Dear colleague,

In the model below, the temperature interval over which a NiTiCu film transforms on its polymer layer is set by a feedback. Each bit of martensite lengthens the film, the lengthening relaxes the polymer's pull, and the weaker pull makes the next bit of martensite need a lower temperature. For a film without hysteresis the interval is

$$
\Delta T=\frac{e^2}{s}\,\frac{KY}{K+Y}.
$$

Below I derive this from an energy, then add a small hysteresis and a thermal mismatch between the layers, and finally put in numbers for a model strip.

## 1. Premises and conventions

Take a long, narrow strip: a film of thickness $h_f$ bonded to a polymer layer of thickness $h_p$. Frictionless guides keep it flat and exert no force along its length. Strains are small, tension is positive, and all strains are measured from the length of the stress-free austenite film. The premises are these.

1. **Stress.** Each layer carries axial stress alone. Both layers are linearly elastic, and their elastic energies are free energies at fixed temperature.
2. **Film.** A volume fraction $\xi$ of the film is martensite, with $0\le\xi\le1$. Austenite and martensite have the same modulus $Y$. The stress-free martensite is longer than the austenite by the fixed strain $e>0$ along the strip.
3. **Fine mixture.** The two phases form fine bands in series along the strip. All bands carry the same axial stress $\sigma$, and the polymer responds to their average strain $\varepsilon$. The boundaries between bands cost no energy.
4. **Entropy.** Per volume, the entropy of stress-free austenite exceeds that of martensite by a constant $s>0$. The two stress-free phases have equal free energy at $T_0$.
5. **Bias.** The polymer, of modulus $E_p$, would be stress-free at the strain $\varepsilon_b$. I take $\varepsilon_b>e$.
6. **Temperature.** Until Section 6, thermal expansion is left out. Until Section 5, the phase boundaries move without friction, so that the strip takes the state of lowest free energy at each temperature.

I write $\theta=T-T_0$ and count every energy per volume of film.

**The stiffness $K$.** The polymer stores the energy $\tfrac12E_p(\varepsilon_b-\varepsilon)^2$ per volume of polymer. There are $h_p/h_f$ volumes of polymer to each volume of film, so its energy per volume of film is $\tfrac12K(\varepsilon_b-\varepsilon)^2$ with

$$
K=E_p\,\frac{h_p}{h_f}.
$$

This is the bias stiffness in units of a modulus.

**The film's elastic energy.** In series, the strains of the bands add in proportion to their lengths. Austenite has strain $\sigma/Y$ and martensite $\sigma/Y+e$, so

$$
\varepsilon=(1-\xi)\frac{\sigma}{Y}+\xi\left(\frac{\sigma}{Y}+e\right)=\frac{\sigma}{Y}+e\xi .
$$

Hence $\sigma=Y(\varepsilon-e\xi)$. The elastic energy $\sigma^2/(2Y)$ is the same in both phases and equals $\tfrac12Y(\varepsilon-e\xi)^2$.

**The chemical energy.** The temperature derivative of a free energy is minus the entropy. The free energy of stress-free martensite minus that of austenite therefore has the derivative $+s$. It vanishes at $T_0$, so it is $s\theta$. Above $T_0$ it is positive and favours austenite.

Apart from terms that depend on temperature alone, the free energy of the strip is the sum

$$
\Phi(\varepsilon,\xi)=\tfrac12Y(\varepsilon-e\xi)^2+\tfrac12K(\varepsilon_b-\varepsilon)^2+s\theta\,\xi .
$$

## 2. Mechanical equilibrium

First hold $\xi$ fixed and let the strip find its length. Setting $\partial\Phi/\partial\varepsilon=0$ gives

$$
Y(\varepsilon-e\xi)=K(\varepsilon_b-\varepsilon),
$$

which says that the tension in the film balances the compression in the polymer. The second derivative is $Y+K>0$, so this is the minimum. Solving for the strain,

$$
\varepsilon=\frac{Ye\xi+K\varepsilon_b}{Y+K}.
$$

To find the energy at this strain, call the film's elastic strain $a=\varepsilon-e\xi$ and the polymer's elastic shortening $b=\varepsilon_b-\varepsilon$. Their sum is $g=\varepsilon_b-e\xi$, the total misfit that the two layers must share. With $Ya=Kb$,

$$
a=\frac{K}{K+Y}\,g,\qquad b=\frac{Y}{K+Y}\,g .
$$

The elastic energy is then

$$
\tfrac12Ya^2+\tfrac12Kb^2=\tfrac12\,\frac{YK^2+KY^2}{(K+Y)^2}\,g^2=\tfrac12Mg^2,\qquad M=\frac{KY}{K+Y}.
$$

The film and its bias act as two springs in series, with the combined stiffness $M$. The film stress is

$$
\sigma=Ya=M(\varepsilon_b-e\xi).
$$

It falls linearly as martensite forms. Because $\varepsilon_b>e$, it stays tensile up to $\xi=1$.

## 3. Phase equilibrium and the width

What remains is a function of the martensite fraction,

$$
\Phi_{\min}(\xi)=\tfrac12M(\varepsilon_b-e\xi)^2+s\theta\,\xi .
$$

Its derivatives are

$$
\frac{d\Phi_{\min}}{d\xi}=-eM(\varepsilon_b-e\xi)+s\theta,\qquad
\frac{d^2\Phi_{\min}}{d\xi^2}=Me^2>0 .
$$

The curve is convex, so there is one minimum at each temperature. If the minimum lies between $\xi=0$ and $\xi=1$, the first derivative vanishes there, and

$$
T(\xi)=T_0+\frac{eM}{s}(\varepsilon_b-e\xi).
$$

At or above $T(0)$ the derivative is nonnegative for all allowed $\xi$, so the film is austenite. At or below $T(1)$ the derivative is nonpositive for all allowed $\xi$, so the film is martensite. On cooling, the transformation starts at $T(0)$ and finishes at $T(1)$; on heating, it runs back along the same line. Subtracting the end points,

$$
\boxed{\;\Delta T=T(0)-T(1)=\frac{e^2M}{s}=\frac{e^2KY}{s(K+Y)}\;}
$$

The preset $\varepsilon_b$ has dropped out. It shifts the whole interval by $eM/s$ per unit of strain and leaves the width alone.

The same result follows from the film stress. Equilibrium of the phases requires $e\sigma=s\theta$, which is the Clausius–Clapeyron line $d\sigma/dT=s/e$. Between $\xi=0$ and $\xi=1$ the stress changes by $Me$. Dividing this change by the slope $s/e$ gives $e^2M/s$ again.

**Why the mixture must be fine.** Suppose instead that the strip splits into long segments, each entirely austenite or entirely martensite and each in its own force balance, and leave out the energy of the junctions. The elastic energy is then the weighted mean of the two end values. It exceeds that of the fine mixture by

$$
\tfrac12M\left[(1-\xi)\varepsilon_b^2+\xi(\varepsilon_b-e)^2-(\varepsilon_b-e\xi)^2\right]=\tfrac12Me^2\,\xi(1-\xi).
$$

For a partly transformed film this excess is positive, so the fine mixture has the lower energy under the premises above. The energy of the segmented strip is linear in $\xi$. Its minimum would jump from one end to the other at $s\theta=eM(\varepsilon_b-e/2)$, the centre of the interval, and the width would be zero. The finite width thus rests on premise 3.

## 4. What the width means for your design

**Soft and stiff bias.** For $K/Y\to0$ the width approaches $e^2K/s$, which the bias sets. For $K/Y\to\infty$ it approaches $e^2Y/s$, which the film sets. In between it rises steadily with $K$, since $dM/dK=Y^2/(K+Y)^2>0$.

The plot below shows the width against $K$ on logarithmic axes, together with both limits, for the assumed values $Y=$ 60 GPa, $e=$ 0.01 and $s=$ 2 × 10⁵ J/(m³ K). The limits cross at $K=Y$, where the true width is half the value that either of them gives. Well to the left of this point the width follows the bias stiffness, and well to the right a stiffer bias hardly widens the interval further.

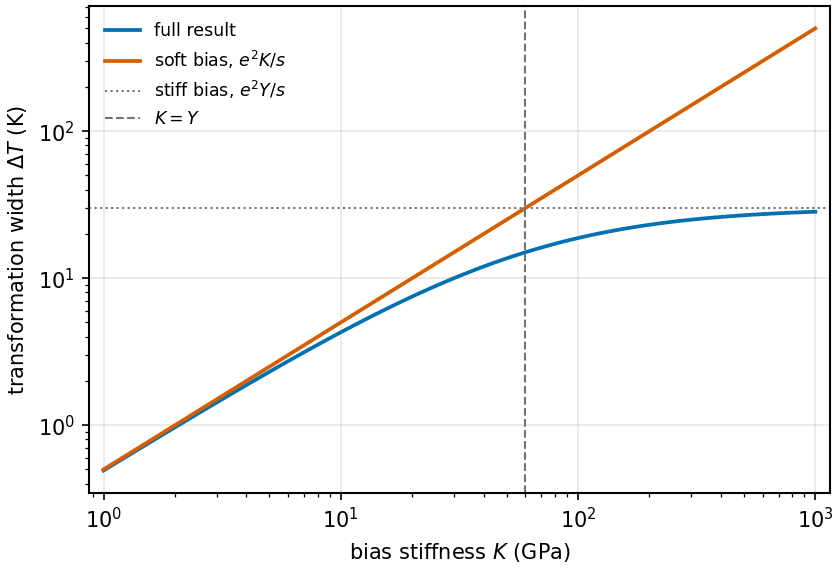

**Stroke.** From the strain in Section 2, full transformation lengthens the strip by

$$
\Delta\varepsilon=\frac{Y}{Y+K}\,e .
$$

A stiffer bias therefore widens the interval and shortens the stroke. The ratio of stroke to width is

$$
\frac{\Delta\varepsilon}{\Delta T}=\frac{s}{eK},
$$

from which the film modulus has cancelled. This is the magnitude of the strain change per kelvin inside the interval. The strip shortens on heating.

**Choosing the polymer thickness.** If you want a given width $\Delta T<e^2Y/s$, solve the boxed formula for $K$. Multiplying out gives $s\Delta T(K+Y)=e^2KY$, so

$$
K=\frac{Ys\,\Delta T}{e^2Y-s\,\Delta T},\qquad h_p=\frac{K}{E_p}\,h_f .
$$

## 5. A small hysteresis

Now let the phase boundaries move against friction. The driving force for martensite is

$$
X=-\frac{d\Phi_{\min}}{d\xi}=eM(\varepsilon_b-e\xi)-s\theta .
$$

Assume that martensite grows when $X$ reaches $+f$, that it shrinks when $X$ reaches $-f$, and that $\xi$ stays put in between. Here $f$ is a constant energy per transformed volume. Solving $X=\pm f$ for the temperature gives

$$
T_{\mathrm{cool}}(\xi)=T(\xi)-\frac fs,\qquad T_{\mathrm{heat}}(\xi)=T(\xi)+\frac fs .
$$

Friction moves the two branches apart by $2f/s$. Each branch, taken from one end to the other, keeps the width $\Delta T$. To compare your data with the formula, take the start and finish of one branch. The distance from the start of cooling to the start of heating is a different quantity, $\Delta T-2f/s$.

## 6. Thermal mismatch with the polymer

Let the film expand freely by $\alpha_f\theta$, equally in both phases, and the polymer by $\alpha_p\theta$. The value $\varepsilon_b$ now refers to $T_0$. The film's elastic strain becomes $a=\varepsilon-e\xi-\alpha_f\theta$ and the polymer's shortening $b=\varepsilon_b+\alpha_p\theta-\varepsilon$. Their sum is

$$
g=\varepsilon_b+\Delta\alpha\,\theta-e\xi,\qquad \Delta\alpha=\alpha_p-\alpha_f .
$$

The steps of Section 2 used nothing about $a$ and $b$ except their sum and the force balance $Ya=Kb$. The elastic energy is therefore again $\tfrac12Mg^2$, and the driving force becomes

$$
X=eM(\varepsilon_b+\Delta\alpha\,\theta-e\xi)-s\theta=eM(\varepsilon_b-e\xi)-s'\theta,\qquad s'=s-eM\Delta\alpha .
$$

The mismatch thus acts like a change of the entropy difference. For $s'>0$,

$$
T_{\mathrm{cool,\,heat}}(\xi)=T_0+\frac{eM(\varepsilon_b-e\xi)\mp f}{s'},
$$

with the upper sign for cooling. The width of each branch is

$$
\Delta T'=\frac{e^2M}{s'} .
$$

If the polymer expands more than the film, heating increases the pull on the film. This supports the martensite while the temperature works against it, and the interval widens.

## 7. Numbers for a model strip

Consider a model NiTiCu film of thickness 500 nm on a polymer layer of thickness 2000 nm, bonded with the preset strain $\varepsilon_b=$ 0.012. The material parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| Film modulus $Y$ | 60 GPa |
| Polymer modulus $E_p$ | 3 GPa |
| Transformation strain $e$ | 0.01 |
| Entropy difference $s$ | 2 × 10⁵ J/(m³ K) |
| Equilibrium temperature $T_0$ | 330 K |
| Friction energy $f$ | 10⁵ J/m³ |
| Expansion mismatch $\Delta\alpha$ | 5 × 10⁻⁵ K⁻¹ |

The thickness ratio gives the bias stiffness $K=$ 12 GPa, and the series combination is $M=$ 10 GPa. Without friction and mismatch, the transformation width is

$$
\Delta T=\frac{e^2M}{s},\quad\text{which is}
$$

**5 K.**

In this ideal case the transformation starts at 336.00 K on cooling and finishes at 331.00 K. The film stress falls from 120 MPa to 20 MPa, and the strip lengthens by a strain of 0.00833.

With the mismatch, the effective entropy difference is $s'=$ 1.95 × 10⁵ J/(m³ K), and the width of each branch grows to 5.13 K. Friction separates the branches by 1.03 K, which is less than their width. The four end points are:

| Branch | Start | Finish |
|---|---|---|
| Cooling, austenite to martensite | 335.64 K | 330.51 K |
| Heating, martensite to austenite | 331.54 K | 336.67 K |

On either row, the distance between start and finish is the elastic width $e^2M/s'$; the offset between the rows at equal martensite fraction is the hysteresis $2f/s'$.